When the scavenger does not end every chain: dissolved ozone with trace acetate

The law and its premises

Take an ozone solution at fixed pH. Superoxide O₂•⁻ and its acid form HO₂• are counted together as one carrier C. Four steps make up the model:

(a) Initiation: O₃ + OH⁻ → 2 C, rate r = k₁[OH⁻][O₃]
(b) Carrier step: C + O₃ → OH• + other products, rate v = kc[C][O₃]
(c) Propagation: OH• + O₃ → C + O₂, rate u = k₂[OH•][O₃]
(d) Scavenging: OH• + S → products, rate s = ks[OH•][S]

Each rate counts events per volume and time. C and OH• are in a steady state, and [S] is treated as constant at the moment considered. With x = k₂[O₃]/(ks[S]), the law reads

−d[O₃]/dt = k₁[OH⁻][O₃] (3 + 4x).

The assumption examined here is that step (d) terminates: its products never become a carrier again.

Pause and predict: which of the two steady-state balances contains this assumption?

Where it enters

It enters the balance for C. Let a fraction f of the scavenging events return one carrier, without using ozone on the way, with 0 ≤ f < 1. The balances become

C: 2r + u + f s − v = 0
OH•: v − u − s = 0

The law above sets f = 0 in the first line. The second line is unchanged, because a scavenged OH• is gone whatever its products do later.

Pause and predict: add the two lines. Which rates cancel?

Both v and u cancel, since steps (b) and (c) convert one chain species into the other. What remains is creation against true termination:

2r = (1 − f) s, so s = 2r/(1 − f).

The factor 1/(1 − f) can also be counted directly. A carrier made by initiation leads to one scavenging event, a fraction f of these leads to a second, a fraction f² to a third, and 1 + f + f² + … = 1/(1 − f).

The corrected law

Steps (a), (b) and (c) each consume one O₃, so the loss rate is r + v + u. The definitions of the rates give u = x s, and the OH• balance then gives v = (1 + x) s. Therefore

−d[O₃]/dt = r + (1 + 2x) s = k₁[OH⁻][O₃] [1 + (2 + 4x)/(1 − f)].

At f = 0 the bracket is 3 + 4x, the original law.

Pause and predict: expand the bracket for small f. Does the correction multiply all of 3 + 4x?

It does not. With 1/(1 − f) = 1 + f + f² + …, the bracket is

3 + 4x + f (2 + 4x) + terms of order f².

The ozone molecule consumed by initiation itself is unaffected, and the other 2 + 4x are multiplied. Relative to the original law, the first correction is

δ = f (2 + 4x)/(3 + 4x) = f [1 − 1/(3 + 4x)].

For any x > 0, δ lies between 2f/3 and f. The return fraction thus sets the scale of the correction, and the rate constants and concentrations move it within these bounds.

Size at 5 ppm ozone

Here 5 ppm means 5 g of ozone per m³ of solution. With a molecular mass of 48 amu this is [O₃] = 0.104 mol/m³. The model system has these assumed parameters:

acetate concentration [S] = 0.01 mol/m³
k₂ = 10⁵ m³/(mol s)
ks = 8 × 10⁴ m³/(mol s)
return fraction f = 0.1

They give x = 13.0.

Pause and predict: between which two percentages must δ lie, before x is used?

The bounds 2f/3 and f are 6.67 % and 10 %. The computed values are:

Ozone consumed per initiation, original law: 55.1
First correction, f (2 + 4x): 5.41
Relative first correction δ: 9.82 %
Relative correction with all orders in f, δ/(1 − f): 10.9 %

Dropping the assumption therefore speeds up the model's ozone loss by 9.82 % in first order. These values hold at the moment when ozone and acetate have the stated concentrations.

Check yourself

Suppose f rises towards 1 while r stays above zero. What happens to the steady state?

From s = 2r/(1 − f), the scavenging rate needed to balance initiation grows without bound. At f = 1 the sum of the two balances reads 2r = 0, which contradicts r > 0. No steady state exists there: in this model, a scavenger that returns a carrier every time terminates nothing.

How far can the first-order correction be trusted as f grows? The plot shows δ and the correction with all orders in f, both relative to the original law, with x held at 13.0. The two nearly agree at small f, but at f = 1/2 the full correction is already twice δ, and it climbs ever more steeply while δ continues along a straight line.

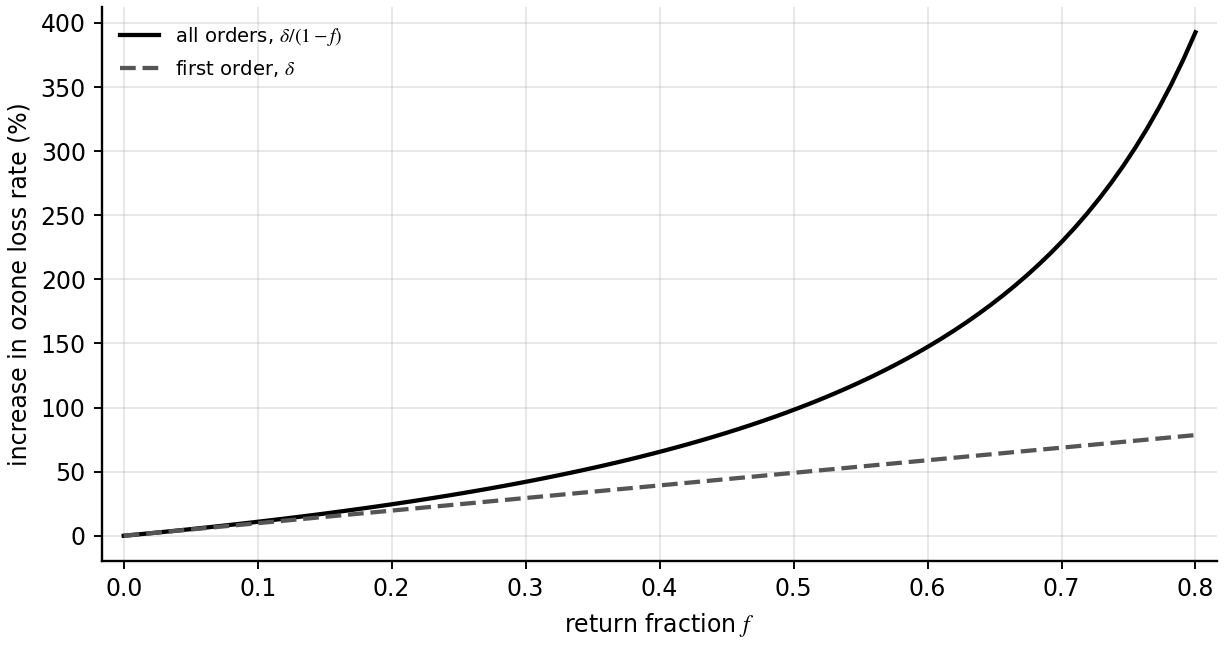

